\section{Opening loss and placement shift from tilted cylinders}

\subsection{Premises and conventions}

A film made from a cylinder-forming block copolymer has had its matrix hardened by infiltration and its cylinders emptied. It serves as the mask for etching deep holes into the substrate below. The derivation rests on the following premises.

\begin{enumerate}
\item The film lies between the horizontal planes $z=0$ (top) and $z=h$ (bottom), with $z$ pointing downwards.
\item Each pore runs through the whole film. Its axis is straight and makes an angle $\theta$ with the vertical, $0\le\theta<\pi/2$. The $x$ axis points in the horizontal direction in which the pore axis moves as it descends, and the origin is the centre of the top opening.
\item Every horizontal section of the pore is a disc of radius $R$. Thus $R$ is a horizontal radius.
\item The etching species travel vertically downwards with uniform flux. A species that meets the matrix is lost, without reflection, and the matrix is not eroded.
\item Substrate is removed where the species arrive, and nowhere else.
\end{enumerate}

The horizontal displacement of the pore axis between the two faces is
\begin{equation}
d=h\tan\theta .
\label{eq:d}
\end{equation}

\subsection{Which vertical lines are clear}

At depth $z$ the pore section is centred at $x=z\tan\theta=\lambda d$, where $\lambda=z/h$ runs from 0 to 1. The vertical line through $(x,y)$ is clear if it stays inside the pore at every depth:
\begin{equation}
(x-\lambda d)^2+y^2\le R^2\qquad\text{for all }0\le\lambda\le1 .
\label{eq:all}
\end{equation}
This family of conditions reduces to two. Expanding both sides confirms the identity
\begin{equation}
(x-\lambda d)^2=(1-\lambda)x^2+\lambda(x-d)^2-\lambda(1-\lambda)d^2 .
\label{eq:convex}
\end{equation}
The last term is never positive, and the first two form a weighted mean of $x^2$ and $(x-d)^2$. Hence $(x-\lambda d)^2$ does not exceed the larger of these two squares. If the line lies inside the top disc and the bottom disc, it therefore lies inside every disc between them. The converse follows by setting $\lambda=0$ and $\lambda=1$ in (\ref{eq:all}). The clear region $C$ is the overlap of the top and bottom openings.

Now measure $x$ from the midpoint of the two centres, $\xi=x-d/2$. The larger of $|\xi+d/2|$ and $|\xi-d/2|$ is $|\xi|+d/2$, so $C$ is described by
\begin{equation}
\left(|\xi|+\frac d2\right)^2+y^2\le R^2 .
\label{eq:lens}
\end{equation}

\subsection{Clear area}

For $d>2R$ no point satisfies (\ref{eq:lens}), and for $d=2R$ the single point $\xi=y=0$ does. The area is zero in both cases. For $0\le d<2R$ the region is symmetric under $\xi\to-\xi$ and under $y\to-y$, so its area is four times that of one quadrant. With $t=\xi+d/2$,
\begin{equation}
A=4\int_0^{R-d/2}\sqrt{R^2-\left(\xi+\frac d2\right)^2}\,d\xi
=4\int_{d/2}^{R}\sqrt{R^2-t^2}\,dt .
\label{eq:int}
\end{equation}
An antiderivative of the integrand is
\begin{equation}
\frac12\left[t\sqrt{R^2-t^2}+R^2\arcsin\frac tR\right],
\label{eq:anti}
\end{equation}
as differentiation shows. Inserting the limits gives
\begin{equation}
A=2\left[\frac{\pi R^2}{2}-\frac d2\sqrt{R^2-\frac{d^2}{4}}-R^2\arcsin\frac{d}{2R}\right].
\end{equation}
Since $\pi/2-\arcsin q=\arccos q$ and $\sqrt{R^2-d^2/4}=\tfrac12\sqrt{4R^2-d^2}$,
\begin{equation}
A=2R^2\arccos\frac{d}{2R}-\frac d2\sqrt{4R^2-d^2},
\qquad 0\le d\le 2R .
\label{eq:area}
\end{equation}

Differentiating (\ref{eq:int}) with respect to its lower limit yields
\begin{equation}
\frac{dA}{dd}=-\sqrt{4R^2-d^2}.
\label{eq:slope}
\end{equation}
The area thus falls strictly from $\pi R^2$ at $d=0$ to zero at $d=2R$. By (\ref{eq:d}), the mask closes at the tilt $\theta_c$ given by
\begin{equation}
\tan\theta_c=\frac{2R}{h}.
\label{eq:close}
\end{equation}

\subsection{Placement and shape of the transferred hole}

For $d<2R$ the two mirror symmetries of (\ref{eq:lens}) place the centroid of $C$ at $\xi=0$, $y=0$. Relative to the centre of the top opening, the transferred hole is shifted along $+x$ by
\begin{equation}
\Delta=\frac d2=\frac{h\tan\theta}{2}.
\label{eq:shift}
\end{equation}
Relative to the centre of the bottom opening, the shift is $-d/2$.

Setting $y=0$ and then $\xi=0$ in (\ref{eq:lens}) gives the full widths along and across the tilt:
\begin{equation}
w_x=2R-d,\qquad w_y=\sqrt{4R^2-d^2}.
\label{eq:widths}
\end{equation}
Because $w_y^2-w_x^2=2d(2R-d)$, the hole is longer across the tilt than along it whenever $0<d<2R$. The species continue vertically below the mask, so each horizontal section of the etched hole is the same region $C$.

In an array whose pores share one tilt and one azimuth, $\Delta$ is a common translation. If the tilt is the same but the azimuth $\psi$ is uniformly distributed, the shift along a fixed axis is $\Delta\cos\psi$. Its mean is zero and its mean square is $\Delta^2/2$, so the root-mean-square placement error per axis is
\begin{equation}
\sigma=\frac{\Delta}{\sqrt2}=\frac{h\tan\theta}{2\sqrt2}.
\label{eq:rms}
\end{equation}

\subsection{Relation between loss and shift}

Let $u=d/(2R)=\Delta/R$. Dividing (\ref{eq:area}) by the area $\pi R^2$ of the top opening gives the open fraction
\begin{equation}
\phi(u)=\frac2\pi\left[\arccos u-u\sqrt{1-u^2}\right],\qquad 0\le u\le1 .
\label{eq:fraction}
\end{equation}
Its derivative is $-(4/\pi)\sqrt{1-u^2}$, and $\phi(0)=1$, so the fractional loss is
\begin{equation}
1-\phi(u)=\frac4\pi\int_0^u\sqrt{1-v^2}\,dv .
\end{equation}
The integrand lies between $\sqrt{1-u^2}$ and 1. Therefore
\begin{equation}
\frac{4u}{\pi}\sqrt{1-u^2}\le 1-\phi(u)\le\frac{4u}{\pi}=\frac{4\Delta}{\pi R}.
\label{eq:bounds}
\end{equation}
As $u\to0$ the ratio of the two bounds tends to 1, so the loss begins linearly in the shift, with slope $4/(\pi R)$.

\subsection{Pores with a circular normal section}

Suppose that the section perpendicular to the pore axis, instead of the horizontal one, is a disc, and let its radius be $a$. The squared distance of a point from the axis is then $(x\cos\theta-z\sin\theta)^2+y^2$, and the pore is the set where this does not exceed $a^2$. In the coordinate $X=x\cos\theta$ the horizontal sections are discs of radius $a$, and their centres move by $h\sin\theta$ through the film. The preceding argument applies in the $(X,y)$ plane. Since $dx=dX/\cos\theta$, the clear area is
\begin{equation}
A_a=\frac{1}{\cos\theta}\left[2a^2\arccos\frac{h\sin\theta}{2a}
-\frac{h\sin\theta}{2}\sqrt{4a^2-h^2\sin^2\theta}\right]
\label{eq:normal}
\end{equation}
for $h\sin\theta\le2a$, and zero otherwise. The centroid lies at $X=(h\sin\theta)/2$, that is, at $x=(h\tan\theta)/2$, so the shift (\ref{eq:shift}) is unchanged while the hole is open.

\subsection{Numerical illustration}

Take a model infiltration-hardened mask of thickness $h=60$~nm, with pores of horizontal radius $R=10$~nm tilted by $\theta=5^\circ$. Equation (\ref{eq:d}) gives $d=5.25$~nm and hence $u=0.262$.

The top opening has an area of $314$~nm$^2$. By (\ref{eq:area}) the clear area is $210$~nm$^2$, an open fraction of $0.670$. The loss is $33.0$\,\%, below the upper bound of $33.4$\,\% from (\ref{eq:bounds}). The transferred hole is shifted by $\Delta=2.62$~nm and measures $14.8$~nm along the tilt and $19.3$~nm across it. For uniformly distributed azimuths the placement error per axis is $\sigma=1.86$~nm. If the same radius were that of the normal section, (\ref{eq:normal}) would give a clear area of $212$~nm$^2$.

The mask closes at $\theta_c=18.4^\circ$. Now require an open fraction of at least $0.8$. Because $\phi$ decreases strictly, this sets one largest value of $u$, obtained by solving (\ref{eq:fraction}) numerically: $u=0.158$. The corresponding largest tilt is
\begin{equation}
\theta_{\max}=\arctan\frac{2Ru}{h}=3.01^\circ ,
\end{equation}
at which the placement shift is $Ru=1.58$~nm. The mask tilted by $5^\circ$ exceeds this limit and fails the requirement, although its pores are still open.

The open fraction $\phi$ is plotted against the tilt $\theta$ for pores of fixed horizontal radius $R=10$~nm in a mask of fixed thickness $h=60$~nm. It crosses the required minimum of 0.8 at $\theta_{\max}=3.01^\circ$, long before the mask closes at $\theta_c=18.4^\circ$.

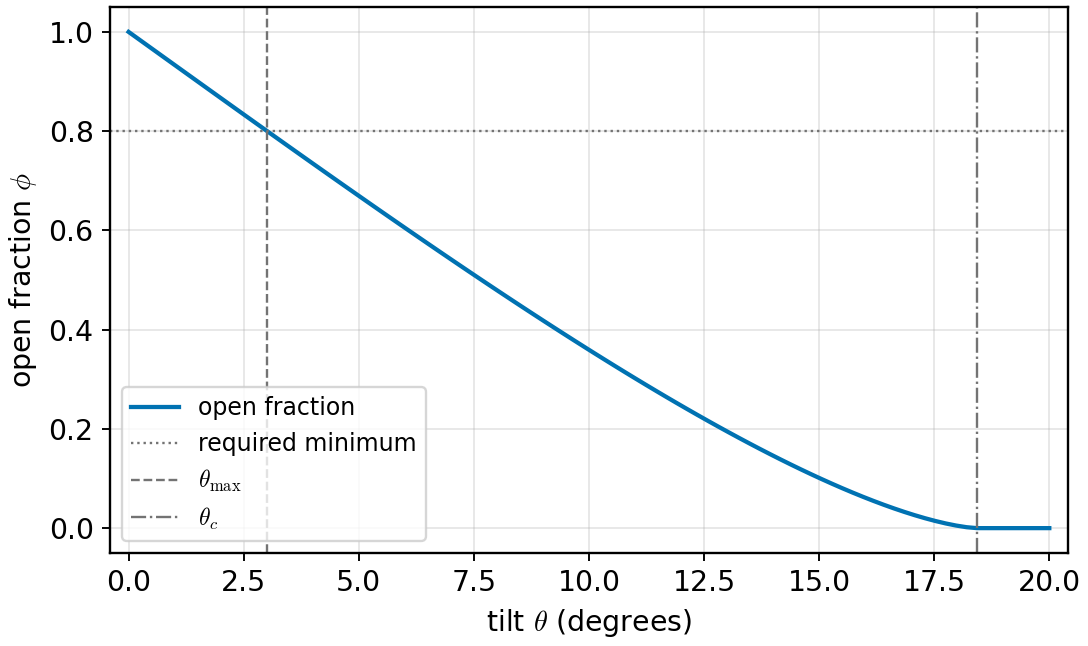

